# Appendix A. Equilibrium defect density and the free energy needed for a defect target

## A.1 Model and statement of the result

A film of block-copolymer lamellae of period $L_0$ lies on a guiding pattern and is held at the absolute temperature $T$; the Boltzmann constant is $k$. A defect is a localized departure from the registered pattern of lines, and a bound pair of dislocations counts as one defect. The film area $A$ is divided into $M=A/A_s$ sites of area $A_s$, and each defect is assigned to the site that contains its centre. Three premises are common to both derivations.

1. **Single occupancy.** A site is either perfect or holds one defect.
2. **Equivalence.** All sites have the same properties, and these do not change with time.
3. **Independence.** The state of one site affects neither the free energy nor the motion of any other.

A classification rule sorts the molecular configurations of a site into a perfect class and a defective class. The rule may be sharp, or it may share a configuration between the classes with weights that add to one. With $z_0$ and $z_1$ the partition functions of the perfect and the defective class, the formation free energy $F_d$ and its Boltzmann factor $x$ are defined by

$$F_d=-kT\ln\frac{z_1}{z_0},\qquad x=e^{-F_d/kT}. \tag{A1}$$

Thus $F_d$ is a free energy per defect, taken through the whole film thickness. It contains the entropy of the chains and of the defect's position and orientation within its site, but not the entropy of choosing among sites.

For dilute defects, meaning $x\ll1$, the equilibrium number of defects per unit area and the condition for meeting a target density $n_t$ are

$$n_{\rm eq}\simeq\frac{1}{A_s}\,e^{-F_d/kT},\qquad F_d\ge F^*\equiv kT\ln\frac{1}{n_tA_s}. \tag{A2}$$

## A.2 First route: counting configurations

Let the film be in canonical equilibrium. A defect is made or removed by rearranging the chains already present, so the number $N$ of defects is not conserved and is summed over without a constraint.

By independence and equivalence, a specified set of $N$ defective sites has the partition function $z_0^{M-N}z_1^N$. By single occupancy, the number of such sets is the binomial coefficient. The partition function at fixed $N$ is therefore

$$Z_N=\binom{M}{N}z_0^{M}x^N, \tag{A3}$$

and the binomial theorem gives the sum over all $N$:

$$Z=\sum_{N=0}^{M}Z_N=z_0^M(1+x)^M. \tag{A4}$$

The probability of finding $N$ defects is $Z_N/Z$, which can be written

$$P_N=\binom{M}{N}\theta^N(1-\theta)^{M-N},\qquad \theta=\frac{x}{1+x}. \tag{A5}$$

The operator $x\,\partial/\partial x$ multiplies each term of (A4) by $N$. Applying it to $\ln Z$ once gives the mean, and applying it twice gives the variance:

$$\langle N\rangle=\frac{Mx}{1+x}=M\theta,\qquad \langle N^2\rangle-\langle N\rangle^2=M\theta(1-\theta). \tag{A6}$$

Division of the mean by the area $A=MA_s$ yields

$$n_{\rm eq}=\frac{\theta}{A_s}=\frac{1}{A_s}\,\frac{1}{e^{F_d/kT}+1}. \tag{A7}$$

The dilute expression $x/A_s$ equals this density multiplied by $1+x$. It therefore exceeds $n_{\rm eq}$ by the fraction $x$, and for $x\ll1$ the first relation in (A2) follows.

The balance that fixes this density appears in the free energy $\mathcal F_N=-kT\ln Z_N$. From (A3), adding one defect changes it by

$$\mathcal F_{N+1}-\mathcal F_N=F_d-kT\ln\frac{M-N}{N+1}. \tag{A8}$$

The second term comes from the entropy of placement, and the whole increment rises with $N$. It is negative for $N<(M+1)\theta-1$ and positive above that value, so the minimum of $\mathcal F_N$ lies within one defect of the mean $M\theta$. At $N=0$ the increment is $F_d-kT\ln M$. For any finite $F_d$, a film with more than $e^{F_d/kT}$ sites thus lowers its free energy by admitting a defect.

The probability that the area contains no defect is $P_0=(1-\theta)^M$. In the limit of many sites at fixed $M\theta=n_{\rm eq}A$, it becomes

$$P_0=e^{-n_{\rm eq}A}. \tag{A9}$$

## A.3 Second route: lifetimes of a single site

### Motion along a reaction coordinate

Let the state of one site be described by a dimensionless coordinate $q$ in the interval $0\le q\le1$, with reflecting ends. The free energy $G(q)$ is defined so that $e^{-G/kT}dq$ is proportional to the partition function of the configurations in $dq$. It is continuous and piecewise smooth, with a minimum at $q=a$ for the perfect pattern and a minimum at $q=b>a$ for the defect. Write $g=G/kT$, and let a prime denote $d/dq$.

The coordinate is assumed to perform overdamped Brownian motion without memory. Its diffusivity $D(q)$ is smooth and positive, and its mobility is $D/kT$ by the Einstein relation. The probability density $p(q,t)$ then obeys the Smoluchowski equation

$$\frac{\partial p}{\partial t}=\frac{\partial}{\partial q}\left[D\left(\frac{\partial p}{\partial q}+g'p\right)\right]. \tag{A10}$$

The site is called perfect from its arrival at $a$ until it next reaches $b$, and defective from that moment until it next reaches $a$. The mean durations of these two periods are the lifetimes $\tau_0$ and $\tau_d$.

### Mean first-passage times

Taking the first two moments of (A10) and integrating by parts shows that, in a short time $dt$, the displacement $\Delta q$ has mean $(D'-Dg')\,dt$ and mean square $2D\,dt$. Let $\tau(q)$ be the mean time needed to reach a chosen end point from $q$. Because the motion has no memory, $\tau(q)=dt+\langle\tau(q+\Delta q)\rangle$. Expansion to first order in $dt$ gives

$$D\tau''+(D'-Dg')\,\tau'=e^{g}\left(De^{-g}\tau'\right)'=-1. \tag{A11}$$

For the creation of a defect, reflection imposes $\tau'(0)=0$ and arrival imposes $\tau(b)=0$. One integration gives $De^{-g}\tau'=-\int_0^q e^{-g(s)}ds$. A second integration, from $a$ to $b$, gives

$$\tau_0=\int_a^b dy\,\frac{e^{g(y)}}{D(y)}\int_0^y ds\,e^{-g(s)}. \tag{A12}$$

For the removal of a defect, the conditions are $\tau'(1)=0$ and $\tau(a)=0$. Now $De^{-g}\tau'=\int_q^1e^{-g(s)}ds$, and the mean time starting from $b$ is

$$\tau_d=\int_a^b dy\,\frac{e^{g(y)}}{D(y)}\int_y^1 ds\,e^{-g(s)}. \tag{A13}$$

### Ratio of the lifetimes

Define

$$W=\int_a^b\frac{e^{g(y)}}{D(y)}\,dy,\qquad \phi(s)=\frac1W\int_a^s\frac{e^{g(y)}}{D(y)}\,dy\quad(a\le s\le b), \tag{A14}$$

and continue $\phi$ as $0$ below $a$ and as $1$ above $b$. Between the minima $\phi$ satisfies $(De^{-g}\phi')'=0$, which is (A11) without the term for elapsed time. With its end values $0$ and $1$, it is therefore the probability of reaching $b$ before $a$.

Now exchange the order of integration. At fixed $s$, the variable $y$ in (A13) covers the part of $[a,b]$ below $s$ and contributes $W\phi(s)$. In (A12) it covers the part above $s$ and contributes $W[1-\phi(s)]$. Hence

$$\tau_d=W\int_0^1\phi\,e^{-g}\,ds,\qquad \tau_0=W\int_0^1(1-\phi)\,e^{-g}\,ds. \tag{A15}$$

Up to a common factor, these two integrals are $z_1$ and $z_0$ for the classification rule that assigns a configuration to the defective class with weight $\phi$. The factor $W$ cancels in the ratio, and (A1) gives

$$\frac{\tau_d}{\tau_0}=\frac{z_1}{z_0}=e^{-F_d/kT}. \tag{A16}$$

### From lifetimes to a density

Every cycle of a perfect period and a defective period starts at $a$. Successive cycles are therefore independent and identically distributed, with the finite mean length $\tau_0+\tau_d$. Under these conditions the renewal–reward theorem states that the long-time fraction spent in the defective state is $\tau_d/(\tau_0+\tau_d)$. Adding this fraction over the $M$ sites and dividing by $MA_s$ gives the time-averaged density

$$n_{\rm eq}=\frac{1}{A_s}\,\frac{\tau_d}{\tau_0+\tau_d}=\frac{1}{A_s}\,\frac{1}{e^{F_d/kT}+1}. \tag{A17}$$

This agrees with (A7). The dilute limit here means $\tau_d\ll\tau_0$. The density is then the creation rate per unit area, $1/(A_s\tau_0)$, multiplied by the defect lifetime $\tau_d$, which is again the first relation in (A2).

## A.4 The free energy needed for a target

Let $\theta_t=n_tA_s$ be the permitted fraction of defective sites, with $0<\theta_t<1$. The density given by either route falls monotonically with $F_d$. The requirement $n_{\rm eq}\le n_t$ is therefore equivalent to $e^{F_d/kT}+1\ge1/\theta_t$, or

$$F_d\ge kT\ln\left(\frac{1}{\theta_t}-1\right)=F^*+kT\ln(1-\theta_t). \tag{A18}$$

The last term is negative. Its magnitude is $kT\int_0^{\theta_t}dy/(1-y)$, which is at most $kT\,\theta_t/(1-\theta_t)$. The condition $F_d\ge F^*$ in (A2) is thus sufficient, and it is necessary to within this margin. Each tenfold reduction of the target adds $kT\ln10$ to $F^*$.

The value of $F_d$ is tied to the choice of site. If $m$ sites are merged into one cell, (A3) shows that the weight of one defect in the cell, relative to none, is $mx$. The formation free energy per cell is then $F_d-kT\ln m$. Replacing $A_s$ by $mA_s$ lowers $F^*$ by the same amount. The dilute density and the margin $F_d-F^*$ are unchanged, provided that both free energies refer to the same area.

## A.5 Numerical example

### The threshold

Take PS-*b*-PMMA lamellae of period 28 nm at 250 °C, with a target of 0.01 defects per cm². The temperature is 523.15 K, so $kT$ is 0.0451 eV. The site area is assumed to be $A_s=L_0^2$, or 784 nm², and the following results belong to this model.

The permitted fraction $\theta_t$ is 7.84 × 10⁻¹⁴, or one defect in 1.28 × 10¹³ sites. The required formation free energy $F^*$ is 30.2 $kT$, which is 1.36 eV per defect or 131 kJ/mol. It differs from the bound in (A18) by at most 7.84 × 10⁻¹⁴ $kT$. A tenfold tighter target costs a further 0.104 eV. Merging four sites into one lowers the threshold to 28.8 $kT$. At the target density, (A9) gives a probability of 99.0 % that an assumed test area of 1 cm² is free of defects.

### Both routes on one free-energy profile

Assume a constant $D$, minima at $a=0$ and $b=1$, and a profile $g$ made of two straight segments. It rises by $u$ between $q=0$ and $q=1/2$, then falls by $v$ between $q=1/2$ and $q=1$.

For the first route, divide the classes sharply at the summit. Integration of $e^{-g}$ over the two halves gives $z_0\propto(1-e^{-u})/2u$ and $z_1\propto e^{v-u}(1-e^{-v})/2v$, so that

$$\frac{F_d}{kT}=u-v-\ln\frac uv+\ln\frac{1-e^{-u}}{1-e^{-v}}. \tag{A19}$$

For the second route, split (A12) into the regions where $s$ and $y$ both lie on the rising segment, lie on different segments, or both lie on the falling segment. The three parts, in that order, give $\tau_0=\Psi(u,v)/4D$, with

$$\Psi(u,v)=\frac{e^u-1-u}{u^2}+\frac{(e^u-1)(1-e^{-v})}{uv}+\frac{v-1+e^{-v}}{v^2}. \tag{A20}$$

The reflection $q\to1-q$ interchanges $u$ and $v$, so $\tau_d=\Psi(v,u)/4D$.

With the assumed values $u$ = 45, $v$ = 10 and $D$ = 1 s⁻¹, the lifetime $\tau_d$ is 67.3 s and $\tau_0$ is 2.37 × 10¹⁶ s. The two routes compare as follows.

| Route | Classification rule | $F_d/kT$ | $n_{\rm eq}$ (cm⁻²) |
|---|---|---|---|
| Counting | sharp, at the summit | 33.4960 | 3.619 × 10⁻⁴ |
| Lifetimes | weight $\phi$ | 33.4962 | 3.618 × 10⁻⁴ |

The free energies differ by 2.5 × 10⁻⁴ $kT$, and by (A16) this difference comes from the classification rule. Both densities meet the target. The formation free energy lies 1.50 $kT$ below the difference between the two minima of $G$, because the defect well has the gentler slope and is therefore wider.

## A.6 What each route assumes

### Premises shared by both

Single occupancy produces the denominator in (A7) and (A17), and diluteness is needed to drop it. Independence allows the product in (A3) in the first route. In the second, it allows each site a profile $G(q)$ that does not depend on its neighbours. Interactions between separate defects are thus excluded from both.

Equivalence can be relaxed, since the mean occupancies of independent sites add. Suppose that a fraction $c>\theta_t$ of the sites has a lower formation free energy $F_w$. These sites alone contribute the density $c/[A_s(e^{F_w/kT}+1)]$, so the target requires

$$F_w\ge kT\ln\left(\frac{c}{\theta_t}-1\right), \tag{A21}$$

however large $F_d$ is elsewhere. For an assumed fraction of 10⁻⁶ in the example, this necessary value is 16.4 $kT$.

### Premises of the counting route

The first route postulates canonical probabilities for the whole film, with the number of defects free to vary. It needs no reaction coordinate, barrier or law of motion. It yields the full distribution (A5), including the probability of a defect-free area. It contains no time, so it does not determine whether an anneal of given length reaches the density (A7).

### Premises of the lifetime route

The second route postulates no probabilities of states and counts no arrangements of defects. It assumes instead that one coordinate describes a site, that this coordinate diffuses without memory, and that the same profile governs creation and removal. The Einstein relation fixes the ratio of drift to diffusion and so brings the temperature into the motion. The result is a long-time average. Multiplying $D$ by a constant divides both lifetimes by that constant and leaves $\phi$ and $n_{\rm eq}$ unchanged.

An anneal of finite length can be treated with one further premise: the sites switch at the constant rates $1/\tau_0$ and $1/\tau_d$. The mean density then obeys $dn/dt=(1/A_s-n)/\tau_0-n/\tau_d$. Starting from $n_i$, its solution is

$$n(t)=n_{\rm eq}+(n_i-n_{\rm eq})\,e^{-t/\tau_r},\qquad \frac1{\tau_r}=\frac1{\tau_0}+\frac1{\tau_d}. \tag{A22}$$

For $n_i>n_t>n_{\rm eq}$, the target is reached at the time

$$t_a=\tau_r\ln\frac{n_i-n_{\rm eq}}{n_t-n_{\rm eq}}. \tag{A23}$$

For the model profile and an assumed initial density of 10⁹ cm⁻², the relaxation time $\tau_r$ is 67.3 s and $t_a$ is 1710 s. The time $t_a$ diverges as $n_{\rm eq}$ approaches $n_t$ from below. A film that starts above the target therefore needs both a formation free energy strictly greater than the bound in (A18) and an anneal lasting at least $t_a$.

The relaxation (A22) is plotted for the model profile with three values of the rise $u$, at fixed $v$ = 10, $D$ = 1 s⁻¹ and $n_i$ = 10⁹ cm⁻². The curves fall at almost the same rate, because $\tau_r$ is set mainly by $v$, but each levels off at its own $n_{\rm eq}$, which is lower for larger $u$ and hence larger $F_d$. For $u$ = 45 the density crosses the target at $t_a$ = 1710 s, for $u$ = 42 it crosses later and settles just below it, and for $u$ = 39 it stays above the target however long the anneal lasts.

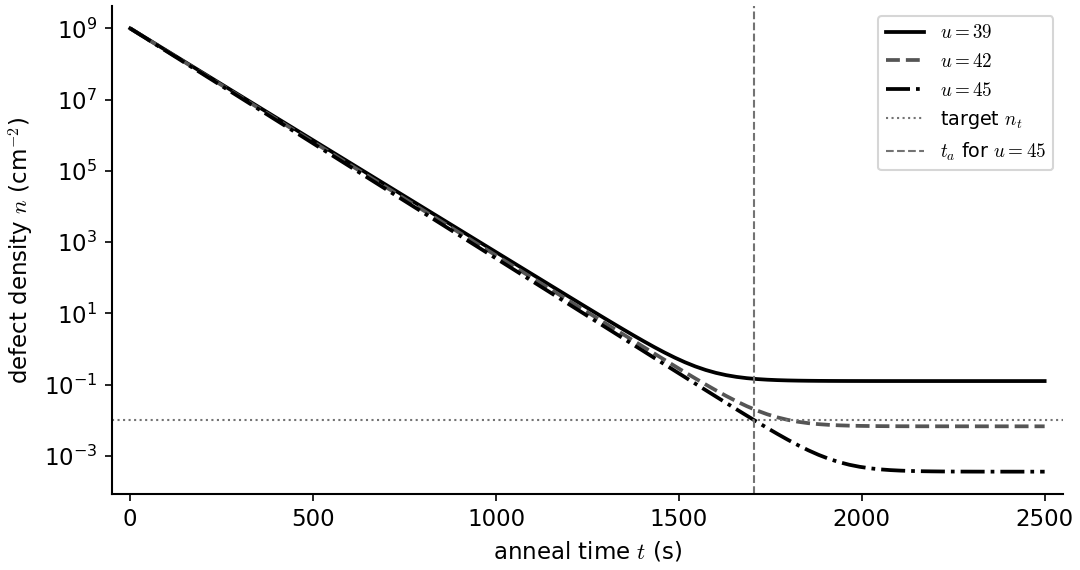

